# Trap parameters and scattering length from the modes of a condensate

## Problem

A condensate of $N$ atoms of $^{87}$Rb, of mass $M$ = 86.909 amu, is held in the potential

$$V=\tfrac12M\omega_r^2(\rho^2+\lambda^2z^2),\qquad \rho^2=x^2+y^2,$$

with unknown $\omega_r$ and $\lambda=\omega_z/\omega_r$. Frequencies are $\nu=\omega/2\pi$, and $m$ is the angular momentum quantum number about the $z$ axis. The three modes below have density variations quadratic in the coordinates. The data are made for this exercise, and their errors are independent standard deviations.

| Quantity | Value | Error |
|---|---|---|
| $m=2$ mode, $\nu_2$ (Hz) | 63.6 | 0.1 |
| lower $m=0$ mode, $\nu_-$ (Hz) | 80.9 | 0.1 |
| upper $m=0$ mode, $\nu_+$ (Hz) | 224.0 | 0.3 |
| cloud radius $R$ in the plane $z=0$ (µm) | 17.8 | 0.2 |
| atom number $N$ | 1.20 × 10⁶ | 6 × 10⁴ |

Assume zero temperature, a contact interaction $g=4\pi\hbar^2a/M$ with scattering length $a>0$, mean-field theory ($n_0a^3\ll1$ for the condensate density $n_0$), and the Thomas–Fermi limit (chemical potential $\mu\gg\hbar\omega$ for the trap and mode frequencies).

(a) Derive the mode frequencies.

(b) Infer $\nu_r$, $\lambda$, $\mu$ and $a$.

(c) Propagate the errors.

(d) Test the model, and decide whether the anisotropy fits a time-averaged orbiting potential (TOP) trap.

## Solution

### (a) Mode frequencies

With $[\hat\psi(\mathbf r),\hat\psi^\dagger(\mathbf r')]=\delta(\mathbf r-\mathbf r')$ and $H_0=-\hbar^2\nabla^2/2M+V$, the Hamiltonian is

$$\hat H=\int\left(\hat\psi^\dagger H_0\hat\psi+\frac g2\,\hat\psi^\dagger\hat\psi^\dagger\hat\psi\hat\psi\right)d^3r .$$

Replacing $\hat\psi$ by a classical field in its Heisenberg equation gives the Gross–Pitaevskii equation $i\hbar\,\partial_t\psi=(H_0+g|\psi|^2)\psi$. Insert

$$\psi=e^{-i\mu t/\hbar}\left(\phi+ue^{-i\omega t}+v^*e^{i\omega t}\right),\qquad \phi=\sqrt{n_0},$$

and define $L=H_0+gn_0-\mu$. Zeroth order in $u,v$ gives $L\phi=0$. First order gives the Bogoliubov–de Gennes equations

$$\hbar\omega u=Lu+gn_0(u+v),\qquad -\hbar\omega v=Lv+gn_0(u+v).$$

For the fluctuation $\delta\hat\psi=e^{i\mu t/\hbar}\hat\psi-\phi$, these equations make $\hat b=\int(u^*\delta\hat\psi-v^*\delta\hat\psi^\dagger)\,d^3r$ evolve as $e^{-i\omega t}$ in linear order. The condition $[\hat b,\hat b^\dagger]=1$ fixes the normalisation

$$\int\left(|u|^2-|v|^2\right)d^3r=1 .$$

Introduce the density amplitude $\delta n=\phi(u+v)$ and write $u-v=\phi\chi$. The sum and the difference of the two equations are

$$\hbar\omega\,\phi\chi=(L+2gn_0)\frac{\delta n}{\phi},\qquad 
\hbar\omega\,\delta n=\phi L(\phi\chi)=-\frac{\hbar^2}{2M}\nabla\cdot(n_0\nabla\chi),$$

where the last step uses $L\phi=0$.

The Thomas–Fermi limit drops the kinetic energy from the ground state, so that $gn_0=\mu-V$ inside the cloud, and drops $L$ beside $2gn_0$, so that $\hbar\omega\chi=2g\,\delta n$. Eliminating $\chi$ gives

$$\omega^2\delta n=-\nabla\cdot\left(c^2\nabla\delta n\right),\qquad c^2(\mathbf r)=\frac{\mu-V}{M}. \tag{1}$$

We seek polynomial solutions, which are regular at the surface of the cloud.

**Spherical trap.** Let $\omega_r=\omega_z=\omega_0$. The operator in (1) maps $r^pY_{lm}$, with $p=2n+l$ and $n=0,1,\dots$, to itself times $\omega_0^2\{p+\tfrac12[p(p+1)-l(l+1)]\}$, plus a multiple of $r^{p-2}Y_{lm}$ that vanishes for $n=0$. The operator is triangular in this basis, so its eigenvalues are

$$\omega^2=\omega_0^2\,(2n^2+2nl+3n+l).$$

The dipole mode $(n,l)=(0,1)$ has frequency $\omega_0$, the quadrupole $(0,2)$ has $\sqrt2\,\omega_0$, and the breathing mode $(1,0)$ has $\sqrt5\,\omega_0$.

**Axial trap.** The function $\delta n=(x+iy)^2$ has zero Laplacian, and (1) gives $\omega^2=2\omega_r^2$ for any $\lambda$. For $m=0$ put $\delta n=A+B\rho^2+Cz^2$ and $s=\omega^2/\omega_r^2$. The constant terms fix $A$, and the coefficients of $\rho^2$ and $z^2$ give

$$sB=4B+C,\qquad sC=\lambda^2(2B+3C).$$

A nonzero solution requires

$$s^2-(4+3\lambda^2)s+10\lambda^2=0, \tag{2}$$

with roots $s_\pm=2+\tfrac32\lambda^2\pm\tfrac12\sqrt{9\lambda^4-16\lambda^2+16}$. At $\lambda=1$ they are 5 and 2, the spherical breathing and quadrupole values.

### (b) Inversion

The $m=2$ mode gives $\nu_r=\nu_2/\sqrt2$ = 44.97 Hz. Hence $s_\pm=2(\nu_\pm/\nu_2)^2$, or $s_+$ = 24.81 and $s_-$ = 3.236. Equation (2) is linear in $\lambda^2$:

$$\lambda^2=\frac{s(s-4)}{3s-10},\qquad \frac{d\lambda^2}{ds}=\frac{3s^2-20s+40}{(3s-10)^2}. \tag{3}$$

The derivative is positive, because its numerator equals $3(s-\tfrac{10}{3})^2+\tfrac{20}{3}$. Each of the branches $0<s_-<10/3$ and $s_+>4$ therefore maps one to one onto $\lambda>0$. The upper mode gives $\lambda$ = 2.831 and the lower mode gives $\lambda$ = 2.91. We adopt the first value, which part (c) shows to be the more precise, and obtain $\nu_z=\lambda\nu_r$ = 127.30 Hz.

The mode frequencies contain neither $\mu$ nor $a$, so these must come from $R$ and $N$. The density vanishes where $V=\mu$, on an ellipsoid with semi-axes $R,R,R/\lambda$. Integrating $n_0=(\mu-V)/g$ over it gives

$$\mu=\tfrac12M\omega_r^2R^2,\qquad N=\frac{8\pi}{15}\frac{\mu}{g}\frac{R^3}{\lambda},$$

and therefore

$$a=\frac{M^2\omega_r^2R^5}{15\hbar^2N\lambda}. \tag{4}$$

The data yield $\mu/h$ = 2.75 kHz and $a$ = 5.2 nm.

### (c) Errors

Write $\epsilon_X=\sigma_X/X$ for a relative error, and $\epsilon_2,\epsilon_\pm$ for those of the three frequencies. To first order, independent contributions add in quadrature. Each result must thus be expressed through the data before squaring, since $\nu_r$ and $\lambda$ share the datum $\nu_2$.

The relative error of $\nu_r$ is $\epsilon_2$. From (3) and $d\ln s=2(d\ln\nu_\pm-d\ln\nu_2)$,

$$d\ln\lambda=K_\pm\,(d\ln\nu_\pm-d\ln\nu_2),\qquad K_\pm=\frac{3s_\pm^2-20s_\pm+40}{(s_\pm-4)(3s_\pm-10)},$$

so that $\epsilon_\lambda=K_\pm\sqrt{\epsilon_\pm^2+\epsilon_2^2}$.

| Mode used | Error of $\nu_\pm/\nu_2$ (%) | $K_\pm$ | $\sigma_\lambda$ |
|---|---|---|---|
| upper | 0.21 | 1.04 | 0.0061 |
| lower | 0.20 | 30.0 | 0.17 |

The two ratios are about equally precise, yet the lower mode gives an error 29 times as large. The cause is the pole of (3): $s_-$ saturates at $10/3$ as $\lambda\to\infty$, and the observed value lies near that limit. The pole also makes the interval asymmetric. Shifting $\nu_-/\nu_2$ by one standard deviation each way in (3), without linearising, moves $\lambda$ up by 0.20 and down by 0.16.

The plot below shows the two $m=0$ frequencies $\nu_r\sqrt{s_\pm}$ from (2) against $\lambda$ at fixed $\nu_r$ = 44.97 Hz, with the observed values as horizontal lines. The upper branch crosses its observed value steeply and fixes $\lambda$ = 2.831. The lower branch is there already almost flat, close to its limit $\nu_r\sqrt{10/3}$ = 82.1 Hz, so a small error in $\nu_-$ moves its crossing far along the $\lambda$ axis.

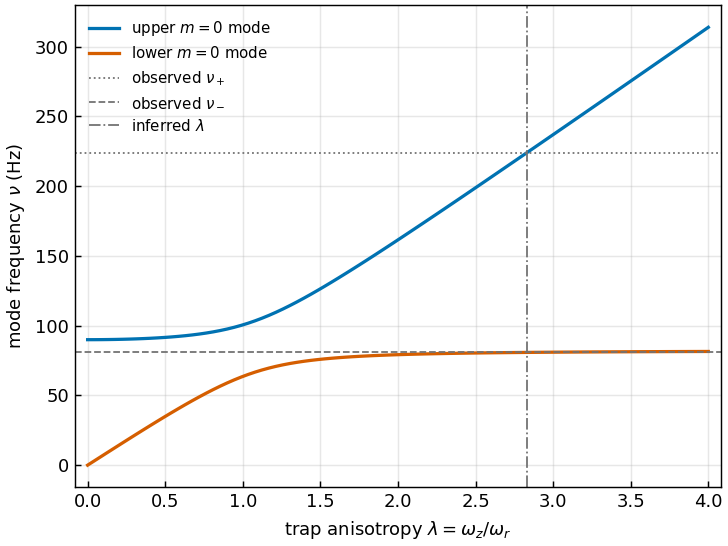

With $\lambda$ taken from the upper mode, the remaining differentials are

$$d\ln\nu_z=K_+\,d\ln\nu_++(1-K_+)\,d\ln\nu_2,\qquad d\ln\mu=2\,d\ln\nu_2+2\,d\ln R,$$

$$d\ln a=(2+K_+)\,d\ln\nu_2-K_+\,d\ln\nu_++5\,d\ln R-d\ln N .$$

In particular,

$$\epsilon_a^2=(2+K_+)^2\epsilon_2^2+K_+^2\epsilon_+^2+25\epsilon_R^2+\epsilon_N^2,$$

which gives $\epsilon_a$ = 7.5 %. The radius supplies 55.6 % of this variance, the atom number 44.0 %, and the frequencies 0.4 %.

### (d) Tests and result

**Redundant datum.** Five data determine four parameters, which leaves one test. Equation (2) implies $s_++s_-=4+3\lambda^2$ and $s_+s_-=10\lambda^2$. Eliminating $\lambda$,

$$s_-=\frac{10(s_+-4)}{3s_+-10},\qquad \beta\equiv\frac{d\ln s_-}{d\ln s_+}=\frac{2s_+}{(s_+-4)(3s_+-10)} .$$

From $\nu_2$ and $\nu_+$ the model predicts $\nu_-^{\rm pred}=\nu_r\sqrt{s_-}$ = 80.82 Hz. The residual $\Delta=\nu_--\nu_-^{\rm pred}$ has the variance

$$\sigma_\Delta^2=\sigma_{\nu_-}^2+(\nu_-^{\rm pred})^2\left[(1-\beta)^2\epsilon_2^2+\beta^2\epsilon_+^2\right].$$

The result, $\Delta$ = 0.08 ± 0.16 Hz, is zero within one standard deviation.

**Premises.** The inferred parameters give $\mu/h\nu_+$ = 12.3 for the highest frequency involved, and $n_0a^3$ = 5.2 × 10⁻⁵ at the centre. These values are consistent with the assumed inequalities.

**Trap type.** A TOP trap adds a rotating bias field $B_0(\cos\Omega t,\sin\Omega t,0)$ to a quadrupole field $B'(x,y,-2z)$, and its potential is taken proportional to the time average of the field magnitude. To second order in the coordinates,

$$\langle|\mathbf B|\rangle=B_0+\frac{B'^2}{4B_0}\left(\rho^2+8z^2\right),$$

so $\lambda=\sqrt8$ = 2.828. The inferred anisotropy differs from this by 0.4 standard deviations and thus fits a TOP trap.

The parameters of the model that follow from the exercise data are:

| Parameter | Value | Error |
|---|---|---|
| $\nu_r$ (Hz) | 44.97 | 0.07 |
| $\nu_z$ (Hz) | 127.30 | 0.18 |
| $\lambda$ | 2.831 | 0.006 |
| $\mu/h$ (kHz) | 2.75 | 0.06 |
| $a$ (nm) | 5.2 | 0.4 |